# Surface potential of charge trapped above a grounded substrate

> A flat dielectric layer of thickness $h$ and permittivity $\varepsilon$ lies on a grounded conductor. It holds a fixed charge density $\rho(z)$, with $z$ measured upward from the conductor. If the layer is laterally wide and the field above it is zero, its free surface has the potential
> $$V_s=\frac{1}{\varepsilon}\int_0^h \rho(z)\,z\,dz .$$
> An areal charge $Q$ spread uniformly through the thickness gives $V_s=Qh/(2\varepsilon)$.

The comments below take the phrases of this statement in turn.

**At "dielectric layer": the premises.** SI units are used, and $\varepsilon=\varepsilon_r\varepsilon_0$ is the full permittivity, not the relative one.

1. The charge is at rest, and $\rho$ is bounded and piecewise continuous. It is the net trapped charge; polarization charge is accounted for by $\varepsilon$.
2. The layer is linear, isotropic and homogeneous, so $D=\varepsilon E$ with constant $\varepsilon$.
3. The conductor fills $z<0$ and has $V=0$. No dipole sheet sits at either face of the layer, so $V$ is continuous there and $V(0)=0$.
4. Vacuum lies above $z=h$. No separate charge sheet sits on the free surface, so the normal component of $D$ is continuous there.

The upward field component is $E=-dV/dz$. The total charge per area is $Q=\int_0^h\rho\,dz$, which carries its own sign: trapped electrons make it negative.

**At "the field above it is zero": why this is a separate premise.** When nothing depends on the lateral coordinates, Laplace's equation in the vacuum reads $d^2V/dz^2=0$. Its solutions are $V=V_s-E_{\rm up}(z-h)$ with any constant $E_{\rm up}$. Lateral symmetry therefore leaves the upper field open, and a boundary condition must fix it. The statement sets $E_{\rm up}=0$. Continuity of $D$ then gives $D(h)=0$ just inside the layer.

**At "grounded": where the opposite charge sits.** Gauss's law in one dimension is $dD/dz=\rho$. Integrating from $z$ to $h$ and using $D(h)=0$ gives

$$D(z)=-\int_z^h\rho(z')\,dz' .$$

At the lower face this is $D(0^+)=-Q$. Inside the conductor the field is zero, so its surface charge per area equals $D(0^+)$, which is $-Q$. Ground supplies this charge, and conductor and layer together are neutral. That neutrality is the same condition as the zero field above.

**At the factor $z$: the step from field to moment.** The potential difference across the layer is

$$V_s=-\int_0^h E\,dz=\frac1\varepsilon\int_0^h\left[\int_z^h\rho(z')\,dz'\right]dz .$$

The double integral covers the triangle $0<z<z'<h$. Since $\rho$ is bounded on this finite region, Fubini's theorem permits the other order of integration. At fixed $z'$, the variable $z$ runs from $0$ to $z'$:

$$V_s=\frac1\varepsilon\int_0^h\rho(z')\left[\int_0^{z'}dz\right]dz'=\frac1\varepsilon\int_0^h\rho(z')\,z'\,dz' .$$

This is the stated result. The factor $z'$ is the length of the path, from the conductor up to the charge, on which that charge contributes to the field.

**At the same factor: a single sheet.** Let an areal charge $\sigma$ fill a slab of width $w$ centred at height $s$, wholly inside the layer. Its density is $\sigma/w$, and the result gives

$$V_s=\frac{\sigma}{\varepsilon w}\int_{s-w/2}^{s+w/2}z\,dz=\frac{\sigma s}{\varepsilon}.$$

The width has cancelled, so the value also holds in the limit $w\to0$ of a thin sheet. The sheet and its counter-charge $-\sigma$ on the conductor form a parallel-plate capacitor of spacing $s$. Letting $s$ tend to $0$ removes the contribution; letting $s$ tend to $h$ gives the contribution $\sigma h/\varepsilon$ of charge at the free surface.

**At "measured upward from the conductor": changing the origin.** If depth $t=h-z$ is measured from the free surface and $\tilde\rho(t)=\rho(h-t)$, substitution gives

$$V_s=\frac1\varepsilon\int_0^h\tilde\rho(t)\,(h-t)\,dt=\frac{Qh}{\varepsilon}-\frac1\varepsilon\int_0^h\tilde\rho(t)\,t\,dt .$$

A depth profile thus needs the weight $h-t$. Putting $t$ in place of $z$ without this change would give the largest weight to charge beside the conductor, where the true weight tends to zero.

**At "spread uniformly": the factor one half.** For $Q\neq0$ define the charge centroid $\bar z=Q^{-1}\int_0^h\rho z\,dz$. The result becomes $V_s=Q\bar z/\varepsilon$. A uniform density $\rho=Q/h$ has

$$\bar z=\frac1h\int_0^h z\,dz=\frac h2,\qquad V_s=\frac{Qh}{2\varepsilon}.$$

The potential inside the layer shows the same half. Here $D(z)=-Q(1-z/h)$, and integration of $-D/\varepsilon$ upward from the conductor gives

$$V(z)=\frac Q\varepsilon\left(z-\frac{z^2}{2h}\right).$$

This satisfies $\varepsilon V''=-Q/h$ and $V(0)=0$. Its slope at $z=h$ is zero, as the premise on the upper field requires, and its value there is $Qh/(2\varepsilon)$.

The scaling with thickness depends on what is held fixed. At fixed areal charge $Q$, the potential grows as $h$. At fixed volume density $\rho_0=Q/h$, it is $V_s=\rho_0h^2/(2\varepsilon)$ and grows as $h^2$.

**At "the field above it is zero": what a grounded plate changes.** Replace that premise by a grounded plate at distance $d$ above the free surface. The vacuum field is then $E_{\rm up}=V_s/d$, and continuity of $D$ gives $D(h)=\varepsilon_0V_s/d$. Gauss's law now yields

$$D(z)=\frac{\varepsilon_0V_s}{d}-\int_z^h\rho(z')\,dz' .$$

Integrating $-D/\varepsilon$ over the layer, with the same exchange of order as before, gives

$$V_s=-\frac{\varepsilon_0h}{\varepsilon d}V_s+\frac1\varepsilon\int_0^h\rho z\,dz .$$

Solving for $V_s$,

$$V_s=\frac{\displaystyle\int_0^h\rho z\,dz}{\varepsilon+\varepsilon_0h/d}.$$

The plate takes up part of the counter-charge and lowers $|V_s|$. As $d\to\infty$ at fixed $h$, the second term in the denominator vanishes and the original result returns.

**At "$\rho(z)$": charges are discrete.** Suppose the charges form a pattern that repeats laterally with a cell of area $A$, and the potential repeats with it. Average Poisson's equation $\varepsilon\nabla^2V=-\rho$ over one cell at fixed $z$. The lateral second derivatives integrate to differences of slopes on opposite cell edges, and periodicity makes these differences zero. What remains is

$$\varepsilon\frac{d^2\langle V\rangle}{dz^2}=-\langle\rho\rangle .$$

The conditions at both faces are linear and survive averaging. With zero average field above, the derivation therefore applies to $\langle V\rangle$ and $\langle\rho\rangle$. Represent each charge $q_i$ by a small uniform ball centred at height $z_i$; by symmetry its first moment is $q_iz_i$. Hence

$$\langle V_s\rangle=\frac{1}{\varepsilon A}\sum_i q_iz_i .$$

For discrete charges, $V_s$ is thus the lateral average of the surface potential. The potential at a chosen point also depends on the lateral positions of the charges.

**At "laterally wide": wide compared with what.** Take a density $r(z)\cos kx$ with $k>0$, no upper plate, and a potential that vanishes far above. Write $V=\varphi(z)\cos kx$. In the layer,

$$\varphi''-k^2\varphi=-\frac{r}{\varepsilon},\qquad \varphi(0)=0 .$$

Above the layer the decaying solution is $\varphi(h)e^{-k(z-h)}$. Continuity of $D$ then gives $\varepsilon\varphi'(h^-)=-\varepsilon_0k\varphi(h)$.

Multiply the layer equation by $\sinh kz$, which obeys the same equation without source, and integrate by parts twice. The volume terms in $\varphi$ cancel, and the boundary terms at $z=0$ vanish:

$$\varphi'(h^-)\sinh kh-k\varphi(h)\cosh kh=-\frac1\varepsilon\int_0^h r\sinh kz\,dz .$$

Inserting the surface condition and solving for $\varphi(h)$ gives

$$\varphi(h)=\frac{\displaystyle\int_0^h r(z)\sinh kz\,dz}{k\left(\varepsilon\cosh kh+\varepsilon_0\sinh kh\right)} .$$

As $kh\to0$ at fixed $h$, $\sinh(kz)/k\to z$ uniformly in the layer and the bracket tends to $\varepsilon$. The moment formula returns. "Wide" therefore means that the lateral period $\Lambda=2\pi/k$ is long compared with the thickness. The condition of decay far above also selects, in this limit, the solution with zero upper field.

For $r$ independent of $z$, let $\kappa=kh$. Dividing $\varphi(h)$ by the moment-formula value $rh^2/(2\varepsilon)$ gives the ratio

$$g(\kappa)=\frac{2(\cosh\kappa-1)}{\kappa^2\left[\cosh\kappa+(\varepsilon_0/\varepsilon)\sinh\kappa\right]} .$$

**At the final formula: a charged resist layer.** Consider a model of a hydrogen silsesquioxane (HSQ) layer, 50 nm thick, on a grounded metal film. It holds trapped electrons with areal charge of magnitude 10⁻⁸ C/cm², that is, 10 nC/cm², spread uniformly through the thickness. The relative permittivity is assumed to be 3. With $Q$ negative and no upper plate,

$$V_s=\frac{Qh}{2\varepsilon_r\varepsilon_0}$$

gives a surface potential of −0.0941 V. The field just above the metal, $-Q/\varepsilon$, is 3.76 × 10⁶ V/m and points upward, toward the electrons.

The area per electron, $e/|Q|$, is that of a square with side 40.0 nm. This side is shorter than the layer is thick, and the computed $V_s$ is the lateral average derived above.

If the charge density also has a cosine modulation of period 5000 nm, uniform in depth, the ratio $g$ is 0.978. The surface amplitude of that modulation is this fraction of the value that the moment formula assigns to it. These numbers belong to the model with its assumed permittivity.

How long must the lateral period be before the moment formula gives the amplitude of a modulation well? The plot shows the ratio $g$ against the period $\Lambda$ for charge uniform in depth, with the thickness held at 50 nm and the relative permittivity at 3. The ratio rises toward 1 as the period grows, but at a period of ten thicknesses it is still only 0.724.

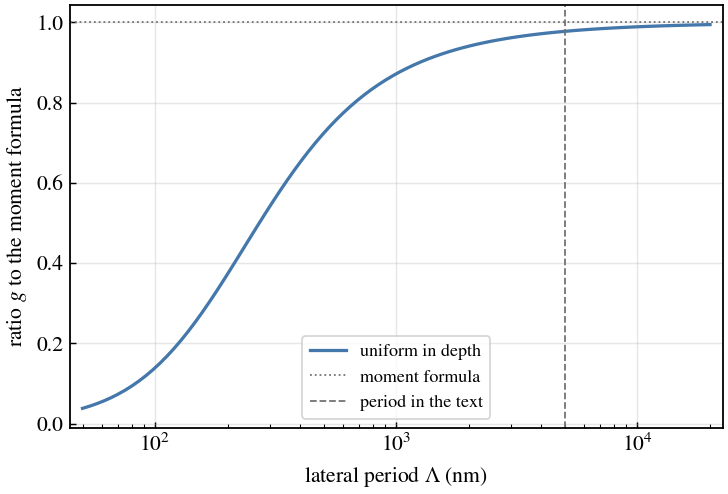

